\section{Raman-weighted temperature rise of a suspended membrane}

A focused laser beam can heat a suspended membrane and at the same time excite the Raman light from which its temperature is read. The reading is then an average over the heated spot, and the thermal conductivity follows from that average once its relation to the absorbed power is known. This section derives the relation for a circular membrane.

\subsection{Premises and conventions}

The membrane is a disc of radius $R$ and uniform thickness $t$, with distance $r$ measured from its centre. The premises are as follows.

\begin{enumerate}
\item Heat flows by Fourier's law with an in-plane conductivity $k$ that is isotropic, uniform and independent of temperature. The temperature is uniform across the thickness.
\item The state is steady. No heat leaves through the two faces, and the rim $r=R$ is held at the temperature $T_0$. The rise is $\theta(r)=T(r)-T_0$, so $\theta(R)=0$.
\item The beam is centred on the disc and has the intensity profile $I(r)\propto e^{-2r^2/w^2}$. The length $w$ is thus the $1/e^2$ radius of the intensity. The absorbed fraction of the light is the same at every point of the disc.
\item $P$ is the total power absorbed by the disc.
\item Each element of the disc emits Raman light in proportion to the local intensity $I(r)$, with an efficiency independent of position and temperature. The light is collected with equal efficiency from the whole disc, and light from outside the disc is not counted.
\item The Raman line emitted at a point has a finite mean wavenumber $\nu_0+\chi\,\theta(r)$, where $\nu_0$ and $\chi$ are constants. The reading is the mean wavenumber of the collected line.
\end{enumerate}

\subsection{What the reading averages}

The mean wavenumber of a sum of lines is the mean of their individual mean wavenumbers, weighted by their integrated strengths. By premises 5 and 6 the collected line therefore has the mean
\begin{equation}
\bar\nu=\frac{\int_0^R\left[\nu_0+\chi\,\theta(r)\right]I(r)\,2\pi r\,dr}{\int_0^R I(r)\,2\pi r\,dr}
=\nu_0+\chi\,\theta_m ,
\label{eq:centroid}
\end{equation}
with the Raman-weighted rise
\begin{equation}
\theta_m=\frac{\int_0^R\theta(r)\,e^{-2r^2/w^2}\,r\,dr}{\int_0^R e^{-2r^2/w^2}\,r\,dr}.
\label{eq:weighted}
\end{equation}

It is convenient to introduce the fraction of an unbounded Gaussian beam that falls within radius $r$,
\begin{equation}
F(r)=\int_0^r\frac{4s}{w^2}\,e^{-2s^2/w^2}\,ds=1-e^{-2r^2/w^2},
\label{eq:F}
\end{equation}
and to write $F_R=F(R)$. Since $F'(r)=(4r/w^2)e^{-2r^2/w^2}$, the common factor $4/w^2$ may be inserted in both integrals of \eqref{eq:weighted}, which gives
\begin{equation}
\theta_m=\frac{1}{F_R}\int_0^R\theta(r)\,F'(r)\,dr .
\label{eq:weightedF}
\end{equation}

\subsection{The temperature profile}

The absorbed power per unit area is proportional to $e^{-2r^2/w^2}$ and integrates to $P$ over the disc. It is therefore
\begin{equation}
q(r)=\frac{2P}{\pi w^2F_R}\,e^{-2r^2/w^2},
\label{eq:q}
\end{equation}
and the power absorbed within radius $r$ is $P\,F(r)/F_R$. In the steady state this power crosses the cylindrical surface of area $2\pi r t$ at radius $r$. Fourier's law then gives
\begin{equation}
-2\pi r\,k t\,\frac{d\theta}{dr}=P\,\frac{F(r)}{F_R}.
\label{eq:balance}
\end{equation}
Integration from $r$ to the rim, where $\theta$ vanishes, yields
\begin{equation}
\theta(r)=\frac{P}{2\pi k t\,F_R}\int_r^R\frac{F(s)}{s}\,ds .
\label{eq:profile}
\end{equation}
Near the centre $F(s)\approx 2s^2/w^2$, so the integrand tends to zero there and $\theta(0)$ is finite.

\subsection{Reduction to a single integral}

Substituting \eqref{eq:profile} into \eqref{eq:weightedF} gives a double integral. Integration by parts reduces it to a single one:
\begin{equation}
\theta_m=\frac{1}{F_R}\left\{\Big[\theta(r)F(r)\Big]_0^R-\int_0^R F(r)\,\frac{d\theta}{dr}\,dr\right\}.
\label{eq:parts}
\end{equation}
The bracket vanishes at the rim because $\theta(R)=0$, and at the centre because $F(0)=0$ while $\theta(0)$ is finite. With the gradient from \eqref{eq:balance},
\begin{equation}
\theta_m=\frac{P}{2\pi k t\,F_R^2}\,J,\qquad
J=\int_0^R\frac{F(r)^2}{r}\,dr .
\label{eq:J}
\end{equation}
One factor $F$ comes from the heat flow and the other from the Raman weight. They are equal because the same spot heats and probes.

The substitution $u=2r^2/w^2$ has $dr/r=du/(2u)$ and the upper limit $X=2R^2/w^2$. Hence
\begin{equation}
J=\frac12\int_0^X\frac{(1-e^{-u})^2}{u}\,du .
\label{eq:Ju}
\end{equation}
The numerator can be rearranged as
\begin{equation}
(1-e^{-u})^2=2(1-e^{-u})-(1-e^{-2u}).
\label{eq:split}
\end{equation}
Define
\begin{equation}
\operatorname{Ein}(z)=\int_0^z\frac{1-e^{-u}}{u}\,du .
\label{eq:Ein}
\end{equation}
The first term of \eqref{eq:split} contributes $\operatorname{Ein}(X)$ to $J$. In the second, the substitution $u'=2u$ leaves $du/u$ unchanged and doubles the upper limit. Therefore
\begin{equation}
J=\operatorname{Ein}(X)-\tfrac12\operatorname{Ein}(2X).
\label{eq:JEin}
\end{equation}

\subsection{The logarithm and its constant}

For $z>0$ let
\begin{equation}
E_1(z)=\int_z^\infty\frac{e^{-u}}{u}\,du .
\label{eq:E1}
\end{equation}
Splitting the integral in \eqref{eq:Ein} at $u=1$ gives
\begin{equation}
\operatorname{Ein}(z)=\ln z+C+E_1(z),\qquad
C=\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du .
\label{eq:C}
\end{equation}
The constant is found by integrating both parts of $C$ by parts, with $1/u$ as the derivative of $\ln u$. The boundary terms are $(1-e^{-u})\ln u$ at 0 and 1, and $e^{-u}\ln u$ at 1 and infinity. All of them vanish, so
\begin{equation}
C=-\int_0^1e^{-u}\ln u\,du-\int_1^\infty e^{-u}\ln u\,du
=-\int_0^\infty e^{-u}\ln u\,du=-\Gamma'(1)=\gamma_E ,
\label{eq:gamma}
\end{equation}
where $\gamma_E$ is Euler's constant, 0.5772.

Inserting \eqref{eq:C} into \eqref{eq:JEin} gives
\begin{align}
J&=\ln X+\gamma_E+E_1(X)-\tfrac12\left[\ln(2X)+\gamma_E+E_1(2X)\right]\nonumber\\
&=\tfrac12\ln\frac{X}{2}+\frac{\gamma_E}{2}+\delta,
\qquad \delta=E_1(X)-\tfrac12E_1(2X).
\label{eq:Jclosed}
\end{align}
Because $X/2=R^2/w^2$, the logarithmic term is $\ln(R/w)$. For a disc of any radius, the premises thus imply
\begin{equation}
\theta_m=\frac{P}{2\pi k t}\,
\frac{\ln(R/w)+\gamma_E/2+\delta}{\left(1-e^{-2R^2/w^2}\right)^2}.
\label{eq:finite}
\end{equation}

\subsection{A spot much smaller than the disc}

The function $E_1$ is positive and decreasing, so $0<\delta<E_1(X)$. Replacing $1/u$ by its largest value $1/X$ in \eqref{eq:E1} gives
\begin{equation}
0<\delta<\frac{e^{-X}}{X},\qquad 1-F_R=e^{-X},\qquad X=\frac{2R^2}{w^2}.
\label{eq:bound}
\end{equation}
When $w\ll R$, both $\delta$ and $1-F_R$ tend to zero exponentially in $R^2/w^2$, while the logarithm grows. The Raman-weighted rise becomes
\begin{equation}
\boxed{\;\theta_m=\frac{P}{2\pi k t}\left[\ln\frac{R}{w}+\frac{\gamma_E}{2}\right]\;}
\label{eq:main}
\end{equation}

The result has a direct interpretation. An annulus that carries the power $P$ from an inner radius $r_0$ to $R$ has the temperature drop $P\ln(R/r_0)/(2\pi k t)$. Equation \eqref{eq:main} has this form with $r_0=w\,e^{-\gamma_E/2}$, which is 0.749 times $w$.

\subsection{Weighted rise and central rise}

The rise at the centre follows from \eqref{eq:profile} with $r=0$. The substitution used above turns its integral into $\tfrac12\operatorname{Ein}(X)$, and for $w\ll R$ equation \eqref{eq:C} gives
\begin{equation}
\theta(0)=\frac{P}{2\pi k t}\left[\ln\frac{R}{w}+\frac{\gamma_E+\ln2}{2}\right].
\label{eq:centre}
\end{equation}
Subtracting \eqref{eq:main} leaves
\begin{equation}
\theta(0)-\theta_m=\frac{P\ln2}{4\pi k t}.
\label{eq:difference}
\end{equation}
In this limit the difference depends on neither $R$ nor $w$. The centre is hotter than the reading because \eqref{eq:balance} makes $\theta$ fall with $r$, and the weight extends over the whole spot.

The temperature rise in units of $P/(2\pi kt)$ is plotted against $R/w$, with the weighted rise from \eqref{eq:finite} and its small-spot limit \eqref{eq:main}, and the central rise from \eqref{eq:profile} without that limit. The two curves for $\theta_m$ are nearly indistinguishable once $R$ exceeds about twice $w$, whereas for larger spots the limit falls too low and even becomes negative. The central rise lies above the weighted one throughout, and for small spots the two run parallel, separated by the constant difference \eqref{eq:difference}.

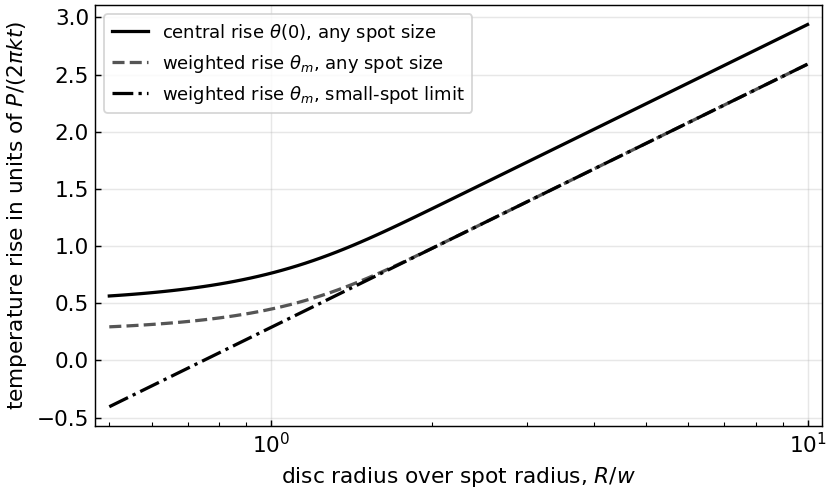

The same method shows how the two roles of the beam enter. Let the heating beam keep the radius $w$, and let the Raman light be excited by a concentric Gaussian beam of $1/e^2$ radius $v$ whose own heating is set to zero. One factor $F$ in \eqref{eq:J} is then replaced by $1-e^{-2r^2/v^2}$. With $a=2/w^2$, $b=2/v^2$ and $y=r^2$, the integral becomes
\begin{align}
J_v&=\frac12\int_0^{R^2}\frac{(1-e^{-ay})(1-e^{-by})}{y}\,dy\nonumber\\
&=\frac12\left[\operatorname{Ein}(aR^2)+\operatorname{Ein}(bR^2)-\operatorname{Ein}\big((a+b)R^2\big)\right],
\label{eq:Jv}
\end{align}
since $(1-A)(1-B)=(1-A)+(1-B)-(1-AB)$ for any $A$ and $B$. For $w\ll R$ and $v\ll R$ the functions $E_1$ drop out, and $ab/(a+b)=2/(w^2+v^2)$ gives
\begin{equation}
\theta_{m,v}=\frac{P}{2\pi k t}\left[\frac12\ln\frac{2R^2}{w^2+v^2}+\frac{\gamma_E}{2}\right].
\label{eq:twospots}
\end{equation}
Setting $v=w$ returns \eqref{eq:main}, and letting $v\to0$ returns the central rise \eqref{eq:centre}. The heating and probing radii enter symmetrically, through the sum of their squares.

\subsection{Conductivity from the reading}

Write $L=\ln(R/w)+\gamma_E/2$. Solving \eqref{eq:main} for the conductivity gives
\begin{equation}
k=\frac{P\,L}{2\pi t\,\theta_m}.
\label{eq:k}
\end{equation}
If the line position is recorded at several powers, \eqref{eq:centroid} and \eqref{eq:main} make it linear in $P$, and the slope gives
\begin{equation}
k=\frac{\chi\,L}{2\pi t\,(d\bar\nu/dP)} .
\label{eq:slope}
\end{equation}
In both forms the data determine the product $kt$, and a value of $k$ requires a stated thickness.

Two sensitivities follow. First, $dL/dw=-1/w$, so at fixed $P$, $t$, $R$ and $\theta_m$ a small error $dw$ in the spot radius changes the result by
\begin{equation}
\frac{dk}{k}=-\frac{1}{L}\,\frac{dw}{w}.
\label{eq:sens}
\end{equation}
Second, if the reading is mistaken for the central rise, \eqref{eq:centre} is solved for the conductivity in place of \eqref{eq:main}. The value $k_c$ so obtained satisfies
\begin{equation}
\frac{k_c}{k}=1+\frac{\ln2}{2L},
\label{eq:mistake}
\end{equation}
which is an overestimate whenever $L>0$.

\subsection{Illustration: a graphene membrane over a circular hole}

Consider a model graphene membrane suspended over a hole of diameter 5 $\mu$m, so that $R$ is 2.50 $\mu$m. The spot radius is $w=$ 0.5 $\mu$m and the absorbed power is 0.04 mW. Suppose that the Raman-weighted rise is read as 20 K. The thickness is assumed to be 0.35 nm. The conductivity obtained below is that of this model.

Here $R/w$ is 5.0 and $e^{-X}$ is 1.9 × 10⁻²². By \eqref{eq:bound} this number bounds both rim terms that were dropped from \eqref{eq:finite}. The bracket in \eqref{eq:main} is $L=$ 1.90, and \eqref{eq:k} gives
\begin{equation}
k=\frac{P\,L}{2\pi t\,\theta_m},
\end{equation}
with the value 1730 W\,m$^{-1}$\,K$^{-1}$. The product $kt$, which does not depend on the assumed thickness, is 6.04 × 10⁻⁷ W\,K$^{-1}$.

By \eqref{eq:difference} the centre of the membrane is 3.65 K above the reading, at a rise of 23.7 K. Mistaking the reading for the central rise would overestimate $k$ by 18.3 percent. By \eqref{eq:sens}, a spot radius taken 1 percent too large would lower the inferred $k$ by 0.53 percent to first order.